# Width of the current-induced base in a SiGe HBT

## Problem

An npn SiGe heterojunction bipolar transistor has a uniformly doped collector layer of donor density $N_C$ and thickness $W_C$, between the base and a heavily doped subcollector. The electrostatic potential drop $V_j$ across the layer is held fixed while the collector current density $J$ is raised.

- **(a)** Find the field in the collector while no holes are present there. *(4 marks)*
- **(b)** Find the current density $J_K$ at which the field at the base edge vanishes. *(3 marks)*
- **(c)** Derive the width $w_i$ of the current-induced base for $J>J_K$. *(6 marks)*
- **(d)** Show how $w_i$ varies with current and with collector doping. *(4 marks)*
- **(e)** Evaluate $w_i$ for $W_C$ = 100 nm and $J/J_K$ = 1.2. *(3 marks)*

## Premises and conventions

The coordinate $x$ runs from the base edge of the collector, $x=0$, to the subcollector edge, $x=W_C$. The elementary charge is $q>0$, and $J>0$ is the magnitude of the electron current density. Electrons travel towards $+x$.

1. The problem is one-dimensional and steady. There is no generation or recombination in the collector, so $J$ is the same at every $x$.
2. The donors are fully ionised. The permittivity $\varepsilon$ is uniform.
3. Wherever the collector is free of holes, electrons drift towards $+x$ at the saturated velocity $v$.
4. The base and the subcollector are doped so heavily that their share of the potential drop is set to zero. Hence $V_j=\psi(W_C)-\psi(0)>0$, where $\psi$ is the electrostatic potential.
5. The alloy composition of the base edge continues unchanged through the collector. No band-edge step at $x=0$ then hinders holes from entering.
6. If holes enter, they fill a layer $0<x<w_i$ next to the base and make it neutral. The field in this layer is set to zero in the voltage balance. The rest of the collector, $w_i<x<W_C$, is free of holes. There is no sheet charge at $x=w_i$.

The layer in premise 6 is the current-induced base, and $w_i$ is the distance by which the base extends into the collector.

Since the potential rises towards the subcollector, the electric field $E=-d\psi/dx$ is negative on average. It is convenient to use

$$
F(x)=-E(x)=\frac{d\psi}{dx},\qquad \int_0^{W_C}F\,dx=V_j .
$$

The force on an electron is $-qE=qF$. A positive $F$ therefore drives electrons towards the subcollector.

## Solution

### (a) Field without holes

By premise 3 the current density is $J=qvn$, so the electron density is

$$
n=\frac{J}{qv}.
$$

The charge density is the donor charge less the charge of the moving electrons:

$$
\rho=q(N_C-n)=qN_C-\frac{J}{v}.
$$

Poisson's equation $dE/dx=\rho/\varepsilon$ becomes, with $F=-E$,

$$
\frac{dF}{dx}=\frac{1}{\varepsilon}\left(\frac{J}{v}-qN_C\right)=\frac{J-J_0}{\varepsilon v},
\qquad J_0=qvN_C .
$$

At $J=J_0$ the electrons cancel the donor charge and the field is uniform. For $J>J_0$ the net charge is negative and $F$ grows towards the subcollector.

Take $J\ge J_0$. The right-hand side does not depend on $x$, so integration from the base edge gives

$$
F(x)=F(0)+\frac{J-J_0}{\varepsilon v}\,x .
$$

The constant $F(0)$ follows from the fixed potential drop:

$$
V_j=\int_0^{W_C}F\,dx=F(0)\,W_C+\frac{(J-J_0)W_C^2}{2\varepsilon v},
$$

$$
F(0)=\frac{V_j}{W_C}-\frac{(J-J_0)W_C}{2\varepsilon v}. \tag{1}
$$

### (b) Onset current density

Equation (1) shows that $F(0)$ falls linearly as $J$ rises. It starts from $V_j/W_C>0$ at $J=J_0$, so it passes through zero at one current density above $J_0$. Setting $F(0)=0$ gives

$$
J_K-J_0=\frac{2\varepsilon vV_j}{W_C^2},
\qquad
J_K=qvN_C+\frac{2\varepsilon vV_j}{W_C^2}. \tag{2}
$$

Because $V_j>0$, it follows that $J_K>qvN_C$.

### (c) Width of the induced base

**Why holes must enter.** For $J>J_K$, equation (1) would give $F(0)<0$. The force $qF$ on electrons near $x=0$ would then point back to the base, which contradicts their drift towards $+x$ in premise 3. A collector free of holes throughout is thus inconsistent with the premises. The same field, $E(0)>0$, would push holes from the base into the collector. Premise 6 now applies.

**Neutrality of the induced layer.** Let $u\le v$ be the mean electron speed in this layer. Its electron density is

$$
n=\frac{J}{qu}\ge\frac{J}{qv}>N_C .
$$

Neutrality requires $p+N_C=n$, so the hole density is

$$
p=n-N_C\ge\frac{J-J_0}{qv}>0 .
$$

A positive hole density can therefore supply the charge needed for neutrality.

**Field outside the induced layer.** With no sheet charge at $x=w_i$, the field is continuous there, and $F(w_i)=0$. The slope found in part (a) still holds in the region free of holes. Therefore

$$
F(x)=
\begin{cases}
0, & 0\le x\le w_i,\\[4pt]
\dfrac{J-J_0}{\varepsilon v}\,(x-w_i), & w_i\le x\le W_C .
\end{cases}
$$

**Voltage balance.** The whole drop $V_j$ lies across the region free of holes:

$$
V_j=\frac{J-J_0}{\varepsilon v}\int_{w_i}^{W_C}(x-w_i)\,dx
=\frac{(J-J_0)(W_C-w_i)^2}{2\varepsilon v}. \tag{3}
$$

The potential drop is the same at onset. Equation (2) gives

$$
V_j=\frac{(J_K-J_0)W_C^2}{2\varepsilon v}.
$$

Equating the two expressions removes $V_j$, and the common factor $2\varepsilon v$ cancels:

$$
(J-J_0)(W_C-w_i)^2=(J_K-J_0)W_C^2 .
$$

Both current differences are positive. Since $W_C-w_i$ is a thickness, the positive square root is taken:

$$
W_C-w_i=W_C\sqrt{\frac{J_K-J_0}{J-J_0}} .
$$

With $J_0=qvN_C$ the result is

$$
\boxed{\,w_i=W_C\left\{1-\sqrt{\frac{J_K-qvN_C}{J-qvN_C}}\right\},\qquad J\ge J_K\,} \tag{4}
$$

It rests on premises 1 to 6 and on a fixed $V_j$. For $J_0\le J\le J_K$ the solution of part (a) has $F\ge0$ throughout, and $w_i=0$.

### (d) Dependence on current and doping

**Current.** Equation (4) gives $w_i=0$ at $J=J_K$, so it joins the solution below onset continuously. As $J\to\infty$ the square root tends to zero and $w_i\to W_C$. The first two derivatives at fixed $V_j$ are

$$
\frac{dw_i}{dJ}=\frac{W_C}{2}\,\frac{(J_K-J_0)^{1/2}}{(J-J_0)^{3/2}}>0,
\qquad
\frac{d^2w_i}{dJ^2}=-\frac{3W_C}{4}\,\frac{(J_K-J_0)^{1/2}}{(J-J_0)^{5/2}}<0 .
$$

The induced base widens with current, at a decreasing rate. A curve with negative second derivative lies below its tangent at onset, so for $J>J_K$

$$
w_i<W_C\,\frac{J-J_K}{2(J_K-J_0)} . \tag{5}
$$

**Doping.** Define $r=J/J_K>1$ and $a=J_0/J_K$. Equation (2) gives $0\le a<1$, with $a=0$ for an undoped collector. Dividing numerator and denominator in equation (4) by $J_K$ yields

$$
\frac{w_i}{W_C}=1-\sqrt{\frac{1-a}{r-a}} .
$$

At fixed $r$ its derivative is

$$
\frac{\partial}{\partial a}\left(\frac{w_i}{W_C}\right)=\frac{r-1}{2(r-a)^{3/2}(1-a)^{1/2}}>0 .
$$

For equal relative overdrive $r$, a larger share of $qvN_C$ in $J_K$ thus gives a wider induced base. The smallest value belongs to $a=0$:

$$
w_i\ge W_C\left(1-\frac{1}{\sqrt r}\right). \tag{6}
$$

Part (d), the dependence of the induced base on current and doping, is illustrated by $w_i/W_C$ plotted against $r$, with $a$ held at 0, 1/2 and 4/5. Each curve rises from zero at onset and flattens as the current grows. For every $r>1$ a larger $a$ gives a wider induced base, and the curve for $a=0$ is the lower bound (6).

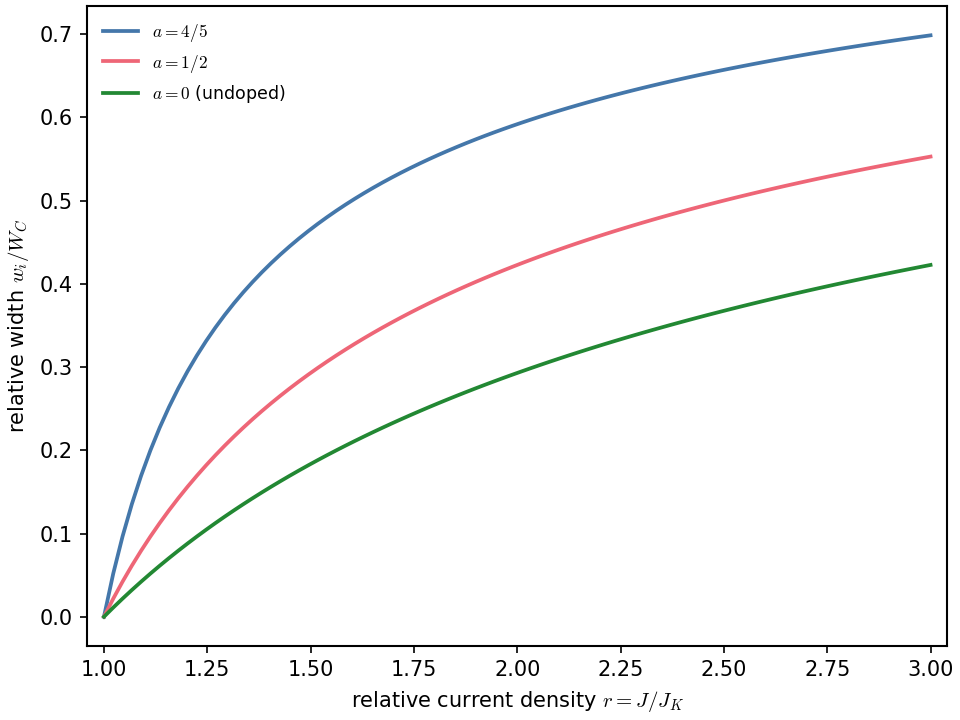

### (e) Numerical illustration

The thickness and the current ratio are given. The other entries are assumed parameters of a model SiGe HBT, so the resulting width is a property of this model.

| Quantity | Value | Status |
|---|---|---|
| $W_C$ | 100 nm | given |
| $J/J_K$ | 1.2 | given |
| $N_C$ | 10¹⁷ cm⁻³ | assumed |
| $v$ | 10⁷ cm/s | assumed |
| $V_j$ | 1.5 V | assumed |
| $\varepsilon/\varepsilon_0$ | 12 | assumed |

**Current densities.** The donor term is

$J_0=qvN_C$ = 1.60 × 10⁵ A/cm².

The voltage term of equation (2) is

$2\varepsilon vV_j/W_C^2$ = 3.19 × 10⁵ A/cm².

Their sum is $J_K$ = 4.79 × 10⁵ A/cm², and the operating current density is $J$ = 5.75 × 10⁵ A/cm².

**Width.** The difference in the denominator of equation (4) is $J-J_0$ = 4.15 × 10⁵ A/cm². The ratio under the root is 0.769, and its square root is 0.877. Hence

**$w_i$ = 12.3 nm.**

The region that still carries the potential drop has thickness $W_C-w_i$ = 87.7 nm.

**Check by the bounds.** Inequality (6) gives a lower bound of 8.71 nm, which uses the two given quantities and none of the assumed ones. Inequality (5) gives an upper bound of 15.0 nm. The calculated width lies between them.

**Check by the voltage.** Inserting $w_i$ in equation (3) returns $V_j$ = 1.50 V, as required by the fixed junction voltage.